# Hiding a heat-conducting core with an imperfect shell

A cylindrical core of radius 100 µm conducts heat four times better than its surroundings, so it distorts an applied temperature gradient. A shell reaching out to $b=200$ µm can make it look, from outside, like a core of smaller radius $\delta$. The curves come from an analytic model of steady conduction.

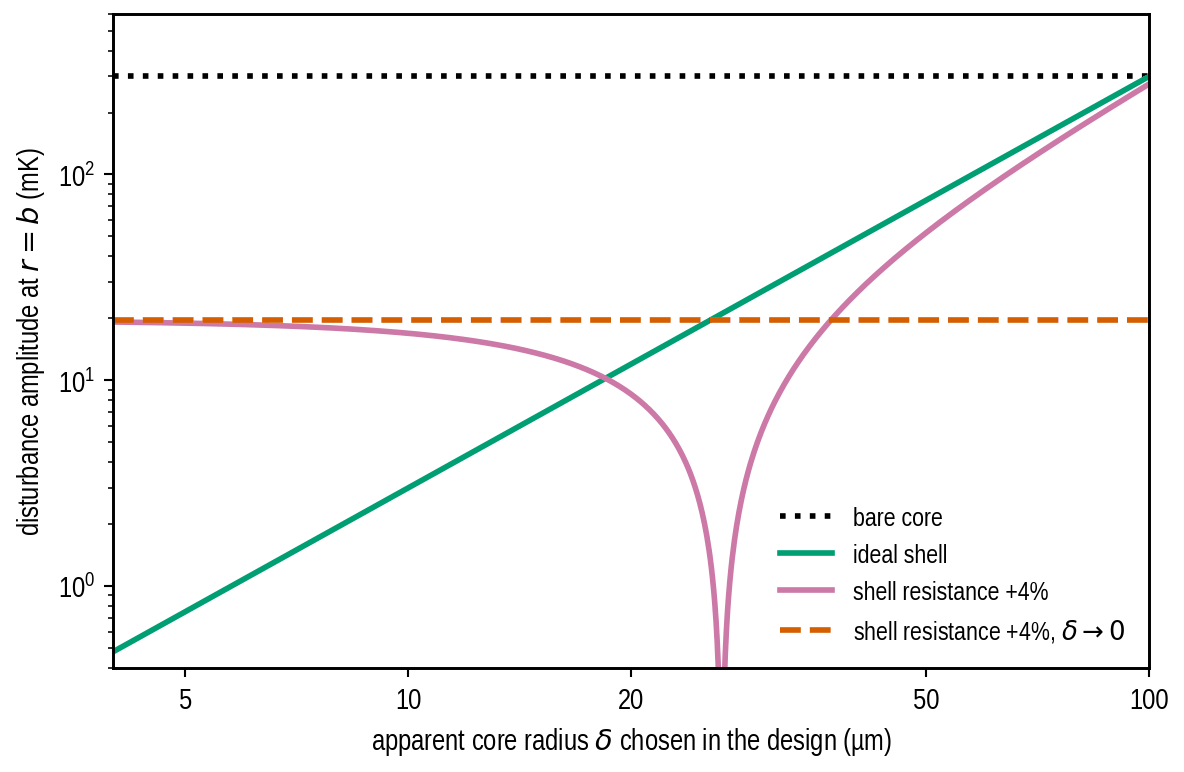

Both axes are logarithmic: $\delta$ runs from 4 to 100 µm, and the disturbance amplitude at $r=b$ from below 1 to several hundred mK.

1. **Dotted black, horizontal at 300 mK:** the bare core, the reference.
2. **Solid teal, straight and rising:** the ideal shell. It gains two decades in height per decade in $\delta$ and meets the dotted line at the right edge, where the core appears at its true size.
3. **Dashed orange, horizontal just below 20 mK:** a shell with 4% too much radial resistance, in the limit of a vanishing apparent core. This is the shell's own disturbance.
4. **Solid pink:** the same faulty shell with the apparent core present. From the left it follows the dashed line, bends down through the teal line and plunges out of the frame in a narrow notch. It then climbs steeply and approaches the teal line from below.

**What it means.** The notch is a cancellation. The core conducts too well and the faulty shell too poorly, so their disturbances have opposite signs. They should cancel roughly where the teal and dashed lines cross:

$$300\left(\frac{\delta}{100\ \text{µm}}\right)^2\approx 20\quad\Rightarrow\quad \delta\approx 26\ \text{µm}.$$

The notch sits there, very slightly to the right of the crossing.

The crossing of pink and teal divides the designs: to its left the fault does harm, to its right it helps. Left of the notch, a smaller $\delta$ makes the faulty device more visible, because less of the core remains to offset the shell.

The remedy depends on the core. One that conducts worse than both the surroundings and the faulty shell would disturb the field with the shell's own sign, and the notch would disappear.